\section*{The long-contact assumption in the activation energy of contact resistance}

\subsection*{Premises}

A metal contact of length $L$ and width $W$ lies on a p-type layer. Write $\beta=1/kT$, and let $q>0$ be the elementary charge.

\begin{enumerate}
\item Holes of mass $m^*$ cross the interface by thermionic emission, at a bias $q|V|\ll kT$. The barrier $\phi$ is the energy from the metal Fermi level down to the valence-band edge at the interface.
\item The holes are nondegenerate and come from one acceptor level of density $N_A$ and degeneracy $g$, lying $E_A$ above the band edge. Donors of density $N_D<N_A$ are all ionised.
\item The undepleted layer has thickness $t$ and mobility $\mu\propto T^{\nu}$. The quantities $\phi$, $E_A$, $m^*$ and $t$ do not depend on $T$.
\item The metal is an equipotential. The layer is thin compared with the transfer length $L_T$ defined below, so its potential depends on one coordinate $x$.
\item The contact is long: $L\gg L_T$.
\end{enumerate}

Premise 5 is the one to be dropped. Premises 1--4 are kept throughout.

\subsection*{Interface and layer}

Let $V$ be the potential of the layer relative to the metal. The hole current density into the metal is $J=A^*T^2e^{-\beta\phi}(e^{\beta qV}-1)$, with $A^*=4\pi qm^*k^2/h^3$. Its slope at $V=0$ gives the contact resistivity,
\begin{equation}
\rho_c=\frac{k}{qA^*T}\,e^{\beta\phi}.
\label{eq:rho}
\end{equation}
In the layer, neutrality requires $p+N_D=N_A/(1+p/K)$, or
\begin{equation}
\frac{p\,(p+N_D)}{N_A-N_D-p}=K,\qquad K=\frac{N_v}{g}\,e^{-\beta E_A},
\label{eq:neutral}
\end{equation}
where $N_v=2(2\pi m^*kT/h^2)^{3/2}$. The two freeze-out limits are
\begin{equation}
p=\begin{cases}
K\,(N_A-N_D)/N_D, & p\ll N_D,\ p\ll N_A-N_D\quad\text{(compensated)},\\
\sqrt{KN_A}, & N_D\ll p\ll N_A\quad\text{(uncompensated)}.
\end{cases}
\label{eq:p}
\end{equation}
In either limit the sheet resistance has the form
\begin{equation}
R_{sh}=\frac{1}{q\mu pt}\propto T^{-a}e^{\beta E_s}.
\label{eq:sheet}
\end{equation}
The compensated layer has $E_s=E_A$ and $a=3/2+\nu$. The uncompensated layer has $E_s=E_A/2$ and $a=3/4+\nu$.

\subsection*{Where the length enters}

A current $I_0$ enters the layer under the contact at the front edge, $x=0$. The current $I(x)$ remaining in the layer obeys Ohm's law and charge conservation:
\begin{equation}
\frac{dV}{dx}=-\frac{R_{sh}}{W}\,I,\qquad \frac{dI}{dx}=-\frac{W}{\rho_c}\,V.
\label{eq:line}
\end{equation}
Define
\begin{equation}
L_T=\sqrt{\frac{\rho_c}{R_{sh}}},\qquad R_\infty=\frac{\sqrt{\rho_cR_{sh}}}{W}.
\label{eq:LT}
\end{equation}
The solutions of \eqref{eq:line} with $I(0)=I_0$ contain one free constant $r$:
\begin{equation}
I=I_0\,\frac{e^{-x/L_T}-r\,e^{x/L_T}}{1-r},\qquad
V=I_0R_\infty\,\frac{e^{-x/L_T}+r\,e^{x/L_T}}{1-r}.
\label{eq:sol}
\end{equation}
The contact resistance is taken at the front edge:
\begin{equation}
R_c=\frac{V(0)}{I_0}=R_\infty\,\frac{1+r}{1-r}.
\label{eq:Rr}
\end{equation}
The condition at the far end fixes $r$, and this is the step that uses premise 5. For a long contact the end is moved to infinity and $I$ must vanish there. Hence $r=0$ and $R_c=R_\infty$.

By \eqref{eq:rho} and \eqref{eq:sheet}, $R_\infty\propto T^{-(1+a)/2}e^{\beta(\phi+E_s)/2}$. Define the activation energy as the Arrhenius slope with this power of $T$ removed:
\begin{equation}
E=\frac{d}{d\beta}\ln\!\left[T^{(1+a)/2}R_c\right].
\label{eq:Edef}
\end{equation}
The long contact then has
\begin{equation}
E_\infty=\frac{\phi+E_s}{2}=\begin{cases}
(\phi+E_A)/2 & \text{(compensated)},\\
\phi/2+E_A/4 & \text{(uncompensated)}.
\end{cases}
\label{eq:Einf}
\end{equation}

\subsection*{Dropping the assumption}

Let no current leave the layer beyond the far edge: $I(L)=0$. With $u=L/L_T$, equation \eqref{eq:sol} gives $r=e^{-2u}$, and \eqref{eq:Rr} becomes
\begin{equation}
R_c=R_\infty\coth u=R_\infty\left(1+2e^{-2u}+2e^{-4u}+\dots\right).
\label{eq:coth}
\end{equation}
In the long-contact solution a fraction $e^{-u}$ of the current passes $x=L$. The second exponential in \eqref{eq:sol} cancels that current and falls by another factor $e^{-u}$ on the way back to $x=0$. The first correction is therefore of order $e^{-2u}$.

The factor $\coth u$ changes the Arrhenius slope because $L_T$ is itself activated. From \eqref{eq:rho}, \eqref{eq:sheet} and \eqref{eq:LT}, $L_T\propto T^{(a-1)/2}e^{\beta(\phi-E_s)/2}$. Since $d\ln T/d\beta=-kT$,
\begin{equation}
\frac{du}{d\beta}=-\frac{D}{2}\,u,\qquad D=\phi-E_s+(1-a)\,kT.
\label{eq:D}
\end{equation}
Insert \eqref{eq:coth} in \eqref{eq:Edef} and use $d\ln\coth u/du=-2/\sinh 2u$:
\begin{equation}
E=E_\infty+\Delta E,\qquad \Delta E=D\,\frac{u}{\sinh 2u}.
\label{eq:dE}
\end{equation}
Now $u/\sinh 2u=2ue^{-2u}/(1-e^{-4u})$, so the first correction to \eqref{eq:Einf} is
\begin{equation}
\Delta E_1=2D\,\frac{L}{L_T}\,e^{-2L/L_T}.
\label{eq:first}
\end{equation}
It falls short of $\Delta E$ by the fraction $e^{-4u}$.

\subsection*{Consequences}

\begin{itemize}
\item The shift $\Delta E_1$ equals the first fractional correction to the resistance, $2e^{-2u}$, times $Du$. It thus decays more slowly with length, by a factor $u$.
\item Because $\tanh 2u<2u$, the function $u/\sinh 2u$ decreases monotonically, from $1/2$ at $u\to0$ to zero at $u\to\infty$. The shift has the sign of $D$ and lies between $0$ and $D/2$.
\item For $D>0$, cooling lengthens $L_T$. A contact of fixed size then moves away from the long limit as it is cooled.
\item For $u\to0$, $R_c\to\rho_c/(WL)$ and $E\to\phi+(1-a)kT/2$. The acceptor energy drops out. The term in $kT$ is left by the power of $T$ chosen in \eqref{eq:Edef}.
\item A barrier inferred from $E$ with the long-contact formula \eqref{eq:Einf} is $\phi_{\mathrm{app}}=2E-E_s=\phi+2\Delta E$.
\end{itemize}

\subsection*{Size of the correction: a model of Pd on Mg-doped p-AlGaN}

All material parameters here are assumed round values, so the results are those of the model. The Pd contact is represented by a barrier $\phi=0.5$ eV. The Mg acceptor has $E_A=0.25$ eV, $g=4$ and $N_A=5 \times 10^{18}\ \mathrm{cm^{-3}}$. The holes have $m^*=1.5\,m_e$ and a constant mobility $\mu=10\ \mathrm{cm^2/(V\,s)}$, so $\nu=0$. The compensated layer has $N_D=10^{18}\ \mathrm{cm^{-3}}$ and the uncompensated layer has $N_D=0$. The geometry is $t=200$ nm and $L=10\ \mu\mathrm{m}$.

Equation \eqref{eq:Einf} gives $E_\infty=375.0$ meV with compensation and $312.5$ meV without. At $300$ K both contacts have $\rho_c=0.400\ \Omega\,\mathrm{cm^2}$. The sheet resistances are $1.07 \times 10^{7}\ \Omega$ and $5.17 \times 10^{5}\ \Omega$ per square, and $D=237$ meV and $381$ meV, in the same order.

The table uses the limits \eqref{eq:p}. At its highest temperature these exceed the root of \eqref{eq:neutral} by $1.8\,\%$ (compensated) and $1.4\,\%$ (uncompensated). The largest $t/L_T$ among its rows is $0.20$.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Layer & $T$ (K) & $L_T$ ($\mu$m) & $u$ & $R_c/R_\infty$ & $\Delta E_1$ (meV) & $\Delta E$ (meV)\\
\hline
compensated & $250$ & $4.85$ & $2.06$ & $1.0330$ & $16.0$ & $16.0$\\
 & $300$ & $1.93$ & $5.18$ & $1.0001$ & $0.0780$ & $0.0780$\\
 & $350$ & $1.01$ & $9.94$ & $1.0000$ & $1.08 \times 10^{-5}$ & $1.08 \times 10^{-5}$\\
uncompensated & $250$ & $38.4$ & $0.261$ & $3.9230$ & $118$ & $182$\\
 & $300$ & $8.79$ & $1.14$ & $1.2292$ & $89.2$ & $90.2$\\
 & $350$ & $3.06$ & $3.27$ & $1.0029$ & $3.63$ & $3.63$\\
\hline
\end{tabular}
\end{center}

The uncompensated layer conducts better, so it has the longer $L_T$, and its shift is the larger at each temperature. At $300$ K that shift is $29\,\%$ of $E_\infty$, and the first correction \eqref{eq:first} reproduces it to $1.1\,\%$. The inferred barrier would be $\phi_{\mathrm{app}}=0.68$ eV instead of $0.5$ eV. At $250$ K the same contact is shorter than $L_T$, and the shift has reached $96\,\%$ of its bound $D/2$.

At $300$ K the corrected slopes are $E=375.1$ meV with compensation and $402.7$ meV without. The finite length thus reverses the order that \eqref{eq:Einf} gives for the two regimes.

The length $L$ is varied in the figure, which shows $E$ from \eqref{eq:dE} and the approximation $E_\infty+\Delta E_1$ for both layers at 300 K, with the other parameters unchanged. Each full curve falls from near $\phi$ to its own $E_\infty$ as $L$ grows past its $L_T$, which is 1.93 $\mu$m with compensation and 8.79 $\mu$m without, and the approximation follows it closely for $L>L_T$. The full curves cross at $L=12.6\ \mu\mathrm{m}$, and the order is reversed for all shorter contacts.

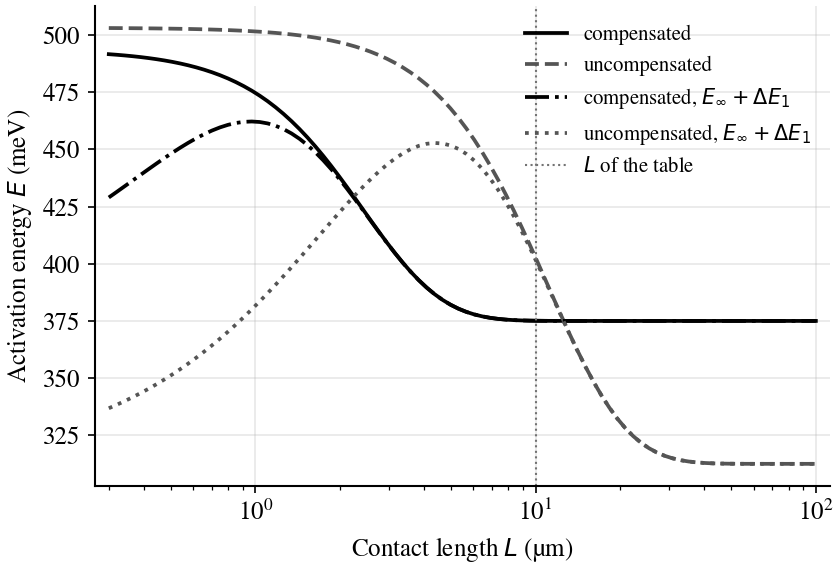

To keep the shift below a tolerance $\delta<D/2$, $u$ must exceed the root of $u/\sinh 2u=\delta/D$. For $\delta=5$ meV at $300$ K, the compensated layer needs $L>2.79\,L_T=5.39\ \mu\mathrm{m}$ and the uncompensated layer needs $L>3.08\,L_T=27.0\ \mu\mathrm{m}$.